Dear colleague,

The computed equilibrium potential of your abrupt silicon pn junction cannot overshoot its contact and charge-neutral values on any mesh that meets the premises below. Two interior nodes show this in closed form.

**General statement.** Measure the potential $\psi$ from the point where $n=p=n_i$, set the common Fermi level to zero, and write $u=\psi/V_T$ with $V_T=k_BT/q$. Boltzmann carriers give $p-n=-2n_i\sinh u$. Let $N_i$ be the net donor density at node $i$; its neutral potential $u_i^*$ obeys $2n_i\sinh u_i^*=N_i$, where the prefactor $n_i$ is the uniform intrinsic density. Gauss's law for the box of node $i$, of volume $\Omega_i>0$, reads

$$\sum_j g_{ij}(u_i-u_j)+c_i(\sinh u_i-\sinh u_i^*)=0,\qquad c_i=\frac{2qn_i\Omega_i}{V_T}.$$

Here $g_{ij}=g_{ji}\ge 0$ is permittivity times face area over node distance, and $j$ includes contact nodes, where $u$ is fixed. Insulating sides carry no flux, and there is no interface charge. With every interior node linked to a contact, the Laplacian is an M-matrix.

*One solution.* These equations set to zero the gradient of

$$E=\tfrac12\sum_{\text{links}}g_{ij}(u_i-u_j)^2+\sum_i c_i(\cosh u_i-u_i\sinh u_i^*).$$

$E$ is strictly convex and grows without bound as any $|u_i|\to\infty$, so it has one stationary point, its minimum.

*Bounds.* Let $M$ be the largest contact or neutral potential. If the largest interior $u_i$ exceeded $M$, its flux sum would be nonnegative and its charge term positive, so they could not cancel. Reversing the signs gives the lower bound.

**Two-node junction.** Place nodes at $0,h,2h,3h$, with the junction at $3h/2$ and doping $\mp N$ on its two sides. The outer nodes are neutral contacts at $\mp u_0$, with $u_0=\operatorname{arsinh}(N/2n_i)$. Mirror reflection combined with a sign change maps solutions to solutions, so uniqueness forces the interior values to be $-u$ and $u$. The right node then obeys

$$3u-u_0+\frac{h^2}{L^2}\left(\frac{\sinh u}{\sinh u_0}-1\right)=0,\qquad L^2=\frac{\varepsilon V_T}{qN}.$$

The left side increases with $u$, is negative at $u_0/3$ and equals $2u_0$ at $u_0$. Hence $u_0/3<u<u_0$. With $r=u/u_0$, the solution curve is

$$h=L\sqrt{\frac{(3r-1)u_0}{1-\sinh(ru_0)/\sinh u_0}},\qquad \tfrac13<r<1.$$

Take $T=$ 300 K, $N=$ 10¹⁷ cm⁻³, an assumed $n_i=$ 10¹⁰ cm⁻³ and relative permittivity 11.7 (compiled value, Ioffe Institute). Then $V_Tu_0=$ 417 mV and $L=$ 12.9 nm.

The plot below shows the right-node potential against the node spacing $h$, with $T=$ 300 K and $N=$ 10¹⁷ cm⁻³ held fixed. As the spacing grows, the potential rises from $V_Tu_0/3$ towards the neutral value $V_Tu_0$ and stays below it.

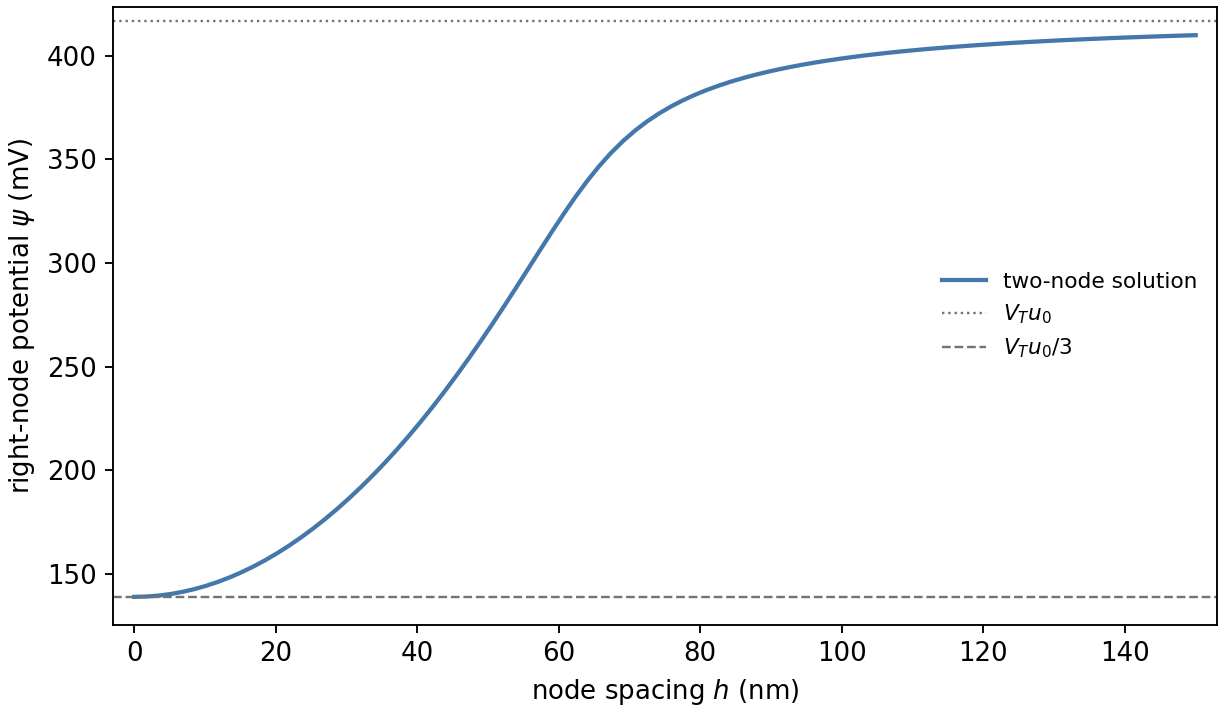

| $r$ | $h$ (nm) | right-node $\psi$ (mV) |
|---|---|---|
| 0.4 | 23.2 | 167 |
| 0.6 | 46.5 | 250 |
| 0.8 | 62.7 | 333 |

**Comparison.** The general theorem gives $|u|\le u_0$, since contact and neutral potentials are all $\pm u_0$. The model obeys it strictly at every spacing.

It also shows the role of interface charge. Sheet charges $\mp\sigma$ at the left and right interior nodes replace the zero on the right of the node equation by $\sigma h/(\varepsilon V_T)$. The potential then exceeds $u_0$ precisely when $\sigma>2\varepsilon V_Tu_0/h$. For the last row of the table this threshold is $\sigma/q=$ 8.60 × 10¹¹ cm⁻².